\section*{Second-order $g$ shift of an O$^-$ hole centre: $\zeta$ is not $\lambda$}

\subsection*{Model and conventions}

Angular momenta are in units of $\hbar$, and $g_e=2.0023$ is positive. From the Breit--Pauli Hamiltonian keep the Zeeman term and the spin--orbit term in central-field form:
\begin{equation}
H=H_0+H_Z+H_{SO},\qquad
H_Z=\mu_B\mathbf B\cdot(\mathbf L+g_e\mathbf S),\qquad
H_{SO}=\sum_i\xi_i\,\mathbf l_i\cdot\mathbf s_i .
\label{eq:H}
\end{equation}
$H_0$ is real and spin-free. The one-electron constant $\zeta>0$ is the radial mean of $\xi_i=\xi(r_i)$ over the open shell. The $g$ tensor is defined by the effective Zeeman term $\mu_B\sum_{kl}B_kg_{kl}S_l$, with $k,l=x,y,z$.

Model the O$^-$ ion beside a Mg vacancy in MgO as five electrons in three $2p$ orbitals with one radial function, in a rigid lattice. The six determinants form a single term $^2P$ ($L=1$, $S=1/2$), so electron repulsion adds a constant.

Treat the vacancy as a point charge $-2e$ on the $z$ axis, outside the shell. It adds to an electron's energy a term proportional to $+r^2P_2(\cos\theta)$. The mean of $P_2$ is $2/5$ in $p_z$ and $-1/5$ in $p_x$ and $p_y$, so $p_z$ lies higher, by a gap $\Delta$.

Let $|x\rangle,|y\rangle,|z\rangle$ be the orbital states with the hole in $p_x,p_y,p_z$. The ground state is $|0\rangle=|z\rangle$. With a suitable energy zero and phases,
\begin{equation}
H_0=\Delta L_z^2,\qquad \langle m|L_k|n\rangle=-i\epsilon_{kmn}.
\label{eq:model}
\end{equation}
Perturbation theory is applied for $\zeta\ll\Delta$ and $\mu_BB\ll\Delta$. Assume $\zeta=20$ meV and $\Delta=1.0$ eV. All shifts and fields below belong to this model.

\subsection*{A wrong attempt}

\textbf{This attempt contains a false line, and its answer is wrong.}

The ion has one unpaired spin, so write the spin--orbit coupling of the term with the $2p$ constant:
\begin{equation}
H_{SO}=\zeta\,\mathbf L\cdot\mathbf S\qquad\text{(wrong)}.
\label{eq:bad}
\end{equation}
By \eqref{eq:model}, $\langle0|\mathbf L|0\rangle=0$, so first order gives $g=g_e$. In second order the cross terms of \eqref{eq:bad} with $\mu_B\mathbf B\cdot\mathbf L$ give $-2\zeta\mu_B\sum_{kl}B_k\Lambda_{kl}S_l$, where
\begin{equation}
\Lambda_{kl}=\sum_{b\ne0}\frac{\langle0|L_k|b\rangle\langle b|L_l|0\rangle}{E_b-E_0}.
\label{eq:Lambda}
\end{equation}
$L_x$ connects $|z\rangle$ to $|y\rangle$ and $L_y$ connects it to $|x\rangle$, each with an element of modulus 1, while $L_z|z\rangle=0$. Hence $\Lambda$ is diagonal, with
\begin{equation}
\Lambda_{xx}=\Lambda_{yy}=\frac1\Delta,\qquad \Lambda_{zz}=0 .
\label{eq:Lval}
\end{equation}
For fields along and across the defect axis,
\begin{equation}
g_\parallel=g_e,\qquad g_\perp=g_e-\frac{2\zeta}{\Delta}=1.9623\qquad\text{(wrong)}.
\label{eq:badg}
\end{equation}

\subsection*{The symptom}

The spin--orbit operator does not contain $\Delta$, so test it at $\Delta=0$, $B=0$. Since
\begin{equation}
\mathbf L\cdot\mathbf S=\tfrac12\left[J(J+1)-L(L+1)-S(S+1)\right],
\end{equation}
operator \eqref{eq:bad} has a twofold ground level, $J=1/2$ at $-\zeta$, and a fourfold level, $J=3/2$ at $+\zeta/2$.

Now count electrons with \eqref{eq:H}. One electron has two states with $j=1/2$ at $-\zeta$ and four with $j=3/2$ at $+\zeta/2$. The full shell sums to zero. Removing one electron leaves minus that electron's energy:
\begin{equation}
E(J=3/2)=-\frac\zeta2\quad\text{(fourfold)},\qquad
E(J=1/2)=+\zeta\quad\text{(twofold)}.
\label{eq:count}
\end{equation}
The ground level is fourfold. The attempt has the fine structure upside down. Its $g$ shift is linear in the same coupling, so the sign of the shift is wrong too.

\subsection*{The faulty line}

The fault is \eqref{eq:bad}. The constant $\zeta$ multiplies $\mathbf l_i\cdot\mathbf s_i$ for one electron, and $\sum_i\mathbf l_i\cdot\mathbf s_i$ is not $\mathbf L\cdot\mathbf S$. Within one term the Wigner--Eckart theorem gives $H_{SO}=\lambda\,\mathbf L\cdot\mathbf S$, but $\lambda$ depends on the occupation and has to be calculated. Equations \eqref{eq:Lambda} and \eqref{eq:Lval} do not involve the coupling and stand.

\subsection*{The mended derivation}

\paragraph{Partitioning.} Let $P$ project onto an orbitally nondegenerate multiplet $|0SM\rangle$ of $H_0$, with energy $E_0$ and $S>0$. With $V=H_Z+H_{SO}$, L\"owdin partitioning gives, through second order,
\begin{equation}
H_{\rm eff}=E_0P+PVP-\sum_{b\ne0}\sum_{M}
\frac{PV|bS_bM\rangle\langle bS_bM|VP}{E_b-E_0}.
\label{eq:part}
\end{equation}
Between multiplets of equal $S$, the Wigner--Eckart theorem in spin space gives, for each component $l$,
\begin{equation}
\langle bSM|\sum_i\xi_il_{il}s_{il}|0SM'\rangle
=\frac1S\langle bSS|\sum_i\xi_il_{il}s_{iz}|0SS\rangle\,\langle SM|S_l|SM'\rangle .
\label{eq:WE}
\end{equation}

\paragraph{First order.} The state $|0SS\rangle$ can be chosen real. The operators $L_k$ and $\sum_i\xi_il_{il}s_{iz}$ are Hermitian and purely imaginary, so their means vanish. Thus $\langle0|\mathbf L|0\rangle=0$, and \eqref{eq:WE} with $b=0$ gives $PH_{SO}P=0$. What remains is $g_e\mu_B\mathbf B\cdot\mathbf S$.

\paragraph{Second order.} The spin Zeeman term does not connect different multiplets. The terms linear in $B$ are therefore the cross terms of $\mu_B\mathbf B\cdot\mathbf L$ with $H_{SO}$. Because $\mathbf L$ commutes with $\mathbf S$, only states with $S_b=S$ enter them. Insert \eqref{eq:WE} into \eqref{eq:part} and read off the coefficient of $\mu_BB_kS_l$. The shift $\Delta g_{kl}=g_{kl}-g_e\delta_{kl}$ is
\begin{equation}
\Delta g_{kl}=-\frac1S\sum_{b\ne0}\frac{1}{E_b-E_0}
\Big[\langle0SS|L_k|bSS\rangle\langle bSS|\sum_i\xi_il_{il}s_{iz}|0SS\rangle+\text{c.c.}\Big].
\label{eq:dg}
\end{equation}

\paragraph{The term constant.} Take $N$ electrons in a shell of orbital quantum number $\ell$, in a term of maximum spin with $L>0$, and set $M=S$. Split $\mathbf L$ into the parts carried by up and down spins. Within the shell,
\begin{equation}
\sum_i\xi_il_{il}s_{iz}=\frac\zeta2\left(L_l^\uparrow-L_l^\downarrow\right).
\end{equation}
Below half filling there are no down spins, and the operator acts as $+\zeta L_l/2$. Above half filling the up-spin orbitals are all occupied and carry no orbital momentum. The down spins then carry all of $\mathbf L$, and the operator acts as $-\zeta L_l/2$. The corresponding part of $\lambda\,\mathbf L\cdot\mathbf S$ is $\lambda L_lS_z$, which acts as $\lambda SL_l$. Comparison gives
\begin{equation}
\lambda=+\frac{\zeta}{2S}\quad(N<2\ell+1),\qquad
\lambda=-\frac{\zeta}{2S}\quad(N>2\ell+1).
\label{eq:lam}
\end{equation}

Let $|0\rangle$ and the states $|b\rangle$ belong to this term. The spin--orbit element in \eqref{eq:dg} is then $\lambda S\langle b|L_l|0\rangle$, and $S$ cancels. For real orbital states $\Lambda$ is real, so the conjugate term doubles the sum:
\begin{equation}
g_{kl}=g_e\delta_{kl}-2\lambda\Lambda_{kl}.
\label{eq:g}
\end{equation}

\paragraph{The hole centre.} Here $N=5$, $\ell=1$ and $S=1/2$, so $\lambda=-\zeta$. This reproduces the levels \eqref{eq:count}. With \eqref{eq:Lval},
\begin{equation}
g_\parallel=g_e,\qquad g_\perp=g_e+\frac{2\zeta}{\Delta}=2.0423.
\label{eq:good}
\end{equation}

\paragraph{Check by diagonalisation.} The operator $\Delta L_z^2-\zeta\,\mathbf L\cdot\mathbf S$ conserves $M_L+M_S$. Use states $|M_L,M_S\rangle$ with Condon--Shortley phases. In either pair $|0,\pm\frac12\rangle$, $|{\pm1},\mp\frac12\rangle$ its matrix is
\begin{equation}
\begin{pmatrix}0&-\zeta/\sqrt2\\-\zeta/\sqrt2&\Delta+\zeta/2\end{pmatrix}.
\end{equation}
The ground Kramers doublet, with $0<\chi<\pi/4$, is
\begin{equation}
|\pm\rangle=\cos\chi\,|0,\pm\tfrac12\rangle+\sin\chi\,|{\pm1},\mp\tfrac12\rangle,\qquad
\tan2\chi=\frac{\sqrt2\,\zeta}{\Delta+\zeta/2}.
\end{equation}
Then $g_\perp=2\langle+|L_x+g_eS_x|-\rangle$ gives
\begin{equation}
g_\perp=g_e\cos^2\chi+\sqrt2\sin2\chi
=g_e+\frac{2\zeta}{\Delta}-\Big(1+\frac{g_e}{2}\Big)\frac{\zeta^2}{\Delta^2}+O\!\left(\frac{\zeta^3}{\Delta^3}\right).
\label{eq:diag}
\end{equation}
The linear term agrees with \eqref{eq:good}.

\subsection*{Size of the error}

At a frequency $\nu=9.5$ GHz, the resonance field across the axis is $B_\perp=h\nu/(g_\perp\mu_B)$.

\begin{center}
\begin{tabular}{lccc}
 & $g_\perp$ & $g_\perp-g_e$ & $B_\perp$ (mT)\\
\hline
Wrong attempt \eqref{eq:badg} & $1.9623$ & $-0.0400$ & $345.9$\\
Mended result \eqref{eq:good} & $2.0423$ & $+0.0400$ & $332.3$\\
Diagonalisation \eqref{eq:diag} & $2.0415$ & $+0.0392$ & $332.5$
\end{tabular}
\end{center}

The slip lowers $g_\perp$ by $4\zeta/\Delta=0.080$, twice the shift itself. Stopping at second order costs $0.0008$, the difference between \eqref{eq:good} and \eqref{eq:diag}. The slip is about 100 times larger.

Does the slip still outweigh the truncation error when the coupling is stronger than the assumed 20 meV? The plot shows the three results for $g_\perp$ against $\zeta$ at fixed $\Delta=1.0$ eV. The mended line is tangent to the diagonalisation at $\zeta=0$ and rises only gradually above it, while the wrong line leaves $g_e$ with the opposite slope and is much farther off over the whole range.

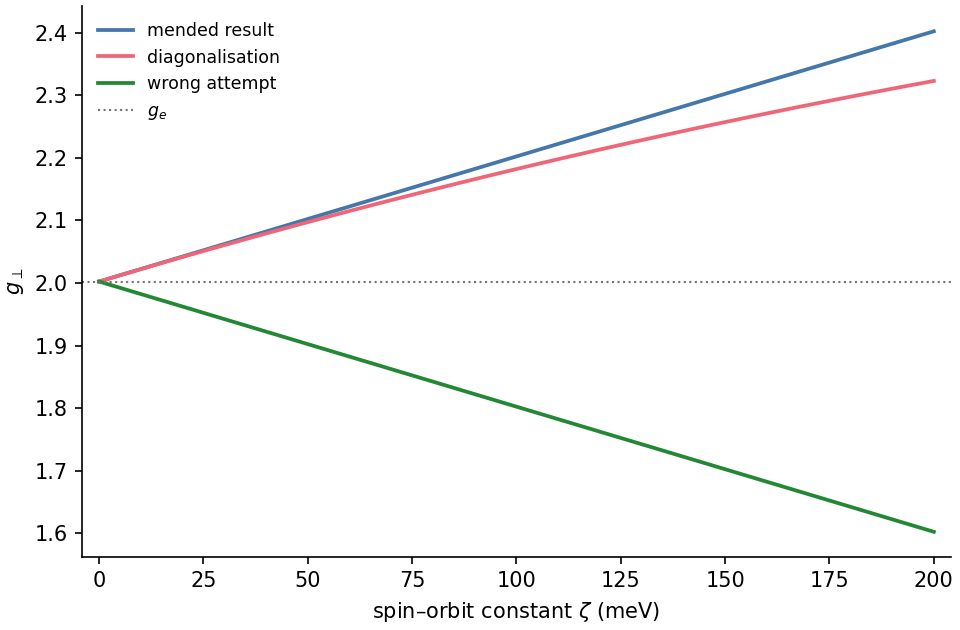

Both second-order results put the parallel line at $339.0$ mT. The mended perpendicular line lies below that field. The wrong one lies above it, misplaced by $13.5$ mT.

Solving \eqref{eq:badg} for the gap, with the mended $g_\perp$ as input, returns $-1.0$ eV. A negative gap contradicts the premise that $|z\rangle$ is the ground state.

For any term covered by \eqref{eq:lam}, equation \eqref{eq:g} shows that the slip multiplies the shift by $\zeta/\lambda=\pm2S$. It reverses the sign above half filling and inflates the magnitude when $S>1/2$. For O$^-$ the factor is $-1$.